\section{Response of the nucleation barrier at an inert electrode}

\subsection{The question}

In a model electrochemical metallisation cell, monovalent metal ions ($z=1$) from a solid electrolyte are reduced at an inert electrode, where the metal forms a cap-shaped nucleus. The reference state has an overpotential of magnitude 50 mV and a temperature of 300 K. Three parameters of the model are assumed: a metal--electrolyte interfacial free energy $\gamma$ of 0.3 J/m$^2$, an atomic volume $\Omega$ of 0.017 nm$^3$, and a contact angle $\theta$ of 50 degrees.

Starting from the reference state each time, one change is made:

\begin{enumerate}
\item The magnitude of the overpotential is raised to 55 mV, or lowered to 45 mV.
\item The electrode surface is altered so that the contact angle becomes 60 degrees.
\item The interfacial energy $\gamma$ is raised to 0.33 J/m$^2$, first with the contact angle held, then with the two interfacial energies of the electrode held.
\item The temperature is raised to 330 K.
\item The nucleus is a one-layer island instead of a cap, with the same barrier at the reference overpotential.
\end{enumerate}

For changes 1 to 4, predict the sign and size of the effect on the nucleation barrier, on the number of atoms in the critical nucleus, and on the mean waiting time for the first nucleus. For change 5, predict how strongly the barrier responds to the overpotential.

\subsection{Conventions and premises}

The overpotential is $\eta=E-E_{\mathrm{eq}}$, where $E_{\mathrm{eq}}$ is the electrode potential at which the ions are in equilibrium with bulk metal. Deposition has $\eta<0$. With $e>0$ the elementary charge, the free energy falls by
\begin{equation}
X=ze|\eta|
\end{equation}
for each atom transferred from the electrolyte into bulk metal.

The contact angle is measured through the metal, with $0<\theta<\pi$. The energy $\gamma$ is isotropic. All interfacial energies are independent of $\eta$ and of the size of the nucleus. Elastic energy and the line energy of the rim are set to zero, and the atom number $N$ is treated as continuous.

\subsection{Barrier and nucleation theorem}

A cap with radius of curvature $r$ has volume
\begin{equation}
V=\frac{4\pi r^3}{3}f,\qquad f=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.
\end{equation}
Its curved area is $2\pi r^2(1-\cos\theta)$ and its base area is $\pi r^2\sin^2\theta$. The base replaces electrode--electrolyte interface (energy $\gamma_{\mathrm{es}}$) by electrode--metal interface (energy $\gamma_{\mathrm{ms}}$). Young's equation, which expresses equilibrium of the contact line along the electrode, reads
\begin{equation}
\gamma_{\mathrm{es}}-\gamma_{\mathrm{ms}}=\gamma\cos\theta .
\end{equation}
The total interfacial cost is therefore
\begin{equation}
\pi r^2\gamma\left[2(1-\cos\theta)-\cos\theta\sin^2\theta\right]=4\pi r^2\gamma f .
\end{equation}
The same factor $f$ multiplies volume and interfacial cost. Eliminating $r$ through $N=V/\Omega$ gives the free energy of formation
\begin{equation}
\Delta G(N)=-NX+BN^{2/3},\qquad B=(36\pi f)^{1/3}\gamma\,\Omega^{2/3}.
\end{equation}
Its derivative, $-X+\tfrac23BN^{-1/3}$, passes once from positive to negative as $N$ grows. The maximum lies at $N_c=(2B/3X)^3$, that is,
\begin{equation}
N_c=\frac{32\pi\gamma^3\Omega^2f}{3X^3},\qquad r_c=\frac{2\gamma\Omega}{X}.
\end{equation}
At this point $BN_c^{2/3}=\tfrac32N_cX$, so the barrier is
\begin{equation}
\Delta G^{*}=\frac{N_cX}{2}=\frac{16\pi\gamma^3\Omega^2f}{3(ze|\eta|)^2}.
\end{equation}

The slope of the barrier follows without this explicit form. When $X$ changes, $N_c$ moves too, but $\partial\Delta G/\partial N=0$ at the maximum, so the shift of $N_c$ contributes nothing in first order. What remains is the explicit dependence on $X$:
\begin{equation}
-\frac{d\Delta G^{*}}{dX}=N_c .
\end{equation}
This is the nucleation theorem. The argument uses a differentiable interfacial term that does not depend on $X$, and a maximum that moves smoothly with $X$.

\subsection{From barrier to waiting time}

Nuclei are taken to form independently at a steady rate per area $J=J_0\exp(-\Delta G^{*}/k_BT)$ on an electrode of area $S$. The mean waiting time for the first one is then $\tau=1/(JS)$. With $J_0$ and $S$ held fixed, a change from unprimed to primed values gives
\begin{equation}
\log_{10}\frac{\tau'}{\tau}=\frac{1}{\ln 10}\left(\frac{\Delta G^{*\prime}}{k_BT'}-\frac{\Delta G^{*}}{k_BT}\right).
\end{equation}

In the reference state the model gives $f$ = 0.0843, a critical radius of curvature of 1.27 nm, a critical nucleus of 42.9 atoms, and a barrier of 1.07 eV, or 41.5 times $k_BT$.

\subsection{Change 1: overpotential}

\textbf{Reasoning.} A larger $|\eta|$ gives each atom more driving energy, so the barrier falls. The theorem supplies the first estimate: every atom of the critical nucleus contributes the extra energy once, which gives a change of $-N_c\,\delta X$. The second derivative of the barrier is $3N_c/X>0$, so the barrier curve lies above its tangent. The fall on raising $|\eta|$ is therefore smaller than the tangent estimate, and the rise on lowering $|\eta|$ is larger.

\textbf{Calculation.} At fixed $\gamma$, $\Omega$ and $f$,
\begin{equation}
\frac{\Delta G^{*\prime}}{\Delta G^{*}}=\left(\frac{|\eta|}{|\eta'|}\right)^2,\qquad
\frac{N_c'}{N_c}=\left(\frac{|\eta|}{|\eta'|}\right)^3 .
\end{equation}
For a step of either sign, the tangent estimate is 0.214 eV. Raising the magnitude to 55 mV lowers the barrier by 0.186 eV. Lowering it to 45 mV raises the barrier by 0.251 eV. The waiting time changes by -3.13 and 4.22 decades, respectively.

\subsection{Change 2: contact angle}

\textbf{Reasoning.} The critical radius of curvature $2\gamma\Omega/X$ does not contain $\theta$. A larger angle leaves the curvature as it was and makes the cap a larger part of the same sphere. More atoms are needed, and the barrier rises in the same proportion, since $\Delta G^{*}=N_cX/2$ at fixed $X$. The sign holds for every angle between 0 and $\pi$, because
\begin{equation}
\frac{df}{d\theta}=\frac34\sin^3\theta>0 .
\end{equation}

\textbf{Calculation.} At 60 degrees, $f$ becomes 0.156. The barrier and the atom number are both multiplied by 1.85. The barrier becomes 1.99 eV, and the waiting time grows by 15.37 decades.

\subsection{Change 3: interfacial energy}

\textbf{Reasoning.} With the angle held, the critical radius grows in proportion to $\gamma$. The interfacial area grows as $\gamma^2$, and each unit of area costs more by another factor $\gamma$. The barrier therefore scales as $\gamma^3$. Young's equation shows what holding the angle requires: the difference $\gamma_{\mathrm{es}}-\gamma_{\mathrm{ms}}$ must grow in proportion to $\gamma$.

If that difference is held instead, $\cos\theta$ varies as $1/\gamma$. In the reference state $\cos\theta$ is positive, so raising $\gamma$ lowers $\cos\theta$ and increases the angle. The factor $f$ then rises as well, and the barrier exceeds its value at fixed angle.

\textbf{Calculation.} The relative increase of $\gamma$ is 10 \%. With the angle held, the barrier is multiplied by 1.33 and becomes 1.43 eV. With the electrode energies held, the angle becomes 54.2 degrees, the barrier is multiplied by 1.76, and its value is 1.89 eV.

The overpotential can restore the reference barrier. At fixed angle, equal values of $\gamma^3/|\eta|^2$ give
\begin{equation}
|\eta'|=|\eta|\left(\frac{\gamma'}{\gamma}\right)^{3/2},
\end{equation}
which is 57.7 mV here. The critical nucleus is not restored: at equal barrier $N_c=2\Delta G^{*}/X$, so it contains 37.2 atoms instead of 42.9. Two cells with equal barriers can thus respond differently to the next step in overpotential.

\subsection{Change 4: temperature}

\textbf{Reasoning.} The electrode potential is readjusted so that $|\eta|$ stays the same when $E_{\mathrm{eq}}$ shifts with temperature. With $\gamma$, $\Omega$ and $\theta$ also held, the barrier and the critical atom number do not change. The thermal energy $k_BT$ grows, so the same barrier is a smaller multiple of it and the waiting time falls.

\textbf{Calculation.} The ratio $\Delta G^{*}/k_BT$ falls from 41.5 to 37.7. The waiting time changes by -1.64 decades.

\subsection{Change 5: shape of the nucleus}

\textbf{Reasoning.} Let the nucleus be a one-layer island of fixed shape, with zero net energy for its faces and a positive free energy per length for its edge. The edge length grows as $N^{1/2}$, so with a constant $b>0$ that is independent of $X$,
\begin{equation}
\Delta G(N)=-NX+bN^{1/2},\qquad N_c=\frac{b^2}{4X^2},\qquad \Delta G^{*}=\frac{b^2}{4X}=N_cX .
\end{equation}
The theorem still gives the slope $-N_c$. For equal barrier and equal $X$, the island has half as many critical atoms as the cap, for which $\Delta G^{*}=N_cX/2$. Its barrier therefore responds half as strongly to a small change of overpotential.

\textbf{Calculation.} With $b$ chosen to give the reference barrier, the critical island has 21.4 atoms. Raising the overpotential magnitude to 55 mV lowers its barrier by 0.0975 eV, compared with 0.186 eV for the cap. The ratio of the two falls is 0.524. It differs from one half because the step is finite and the two barrier curves bend differently.

The barrier curves of the cap and the island cross at the reference overpotential, where the cap's curve is the steeper one and lies above its tangent on both sides. Plotted is $\Delta G^{*}$ against $|\eta|$, with $\gamma$ = 0.3 J/m$^2$, $\Omega$ = 0.017 nm$^3$ and $\theta$ = 50 degrees held fixed for the cap, and $b$ held at the value that gives the island the same barrier at 50 mV.

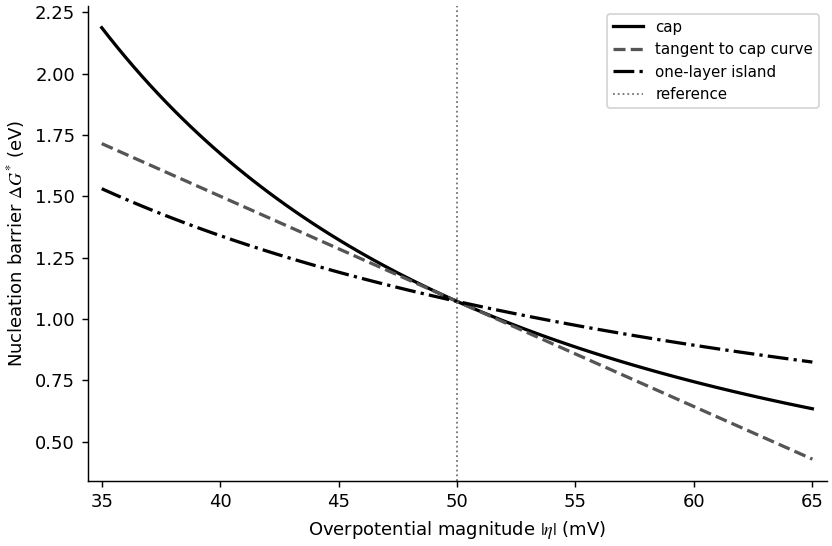

\subsection{Summary of the cap}

The last column is $\log_{10}(\tau'/\tau)$, relative to the reference state.

\begin{tabular}{lccc}
State & $\Delta G^{*}$ (eV) & $N_c$ & Decades in $\tau$ \\
\hline
Reference & 1.07 & 42.9 & 0 \\
$|\eta|$ = 55 mV & 0.886 & 32.2 & -3.13 \\
$|\eta|$ = 45 mV & 1.32 & 58.8 & 4.22 \\
$\theta$ = 60 degrees & 1.99 & 79.5 & 15.37 \\
$\gamma$ = 0.33 J/m$^2$, angle held & 1.43 & 57.1 & 5.96 \\
$\gamma$ = 0.33 J/m$^2$, electrode energies held & 1.89 & 75.6 & 13.73 \\
$T$ = 330 K & 1.07 & 42.9 & -1.64 \\
\end{tabular}

These numbers belong to the model with its assumed parameters. The ratios in change 1 depend on the overpotentials alone, and the factor in change 2 depends on the two angles alone.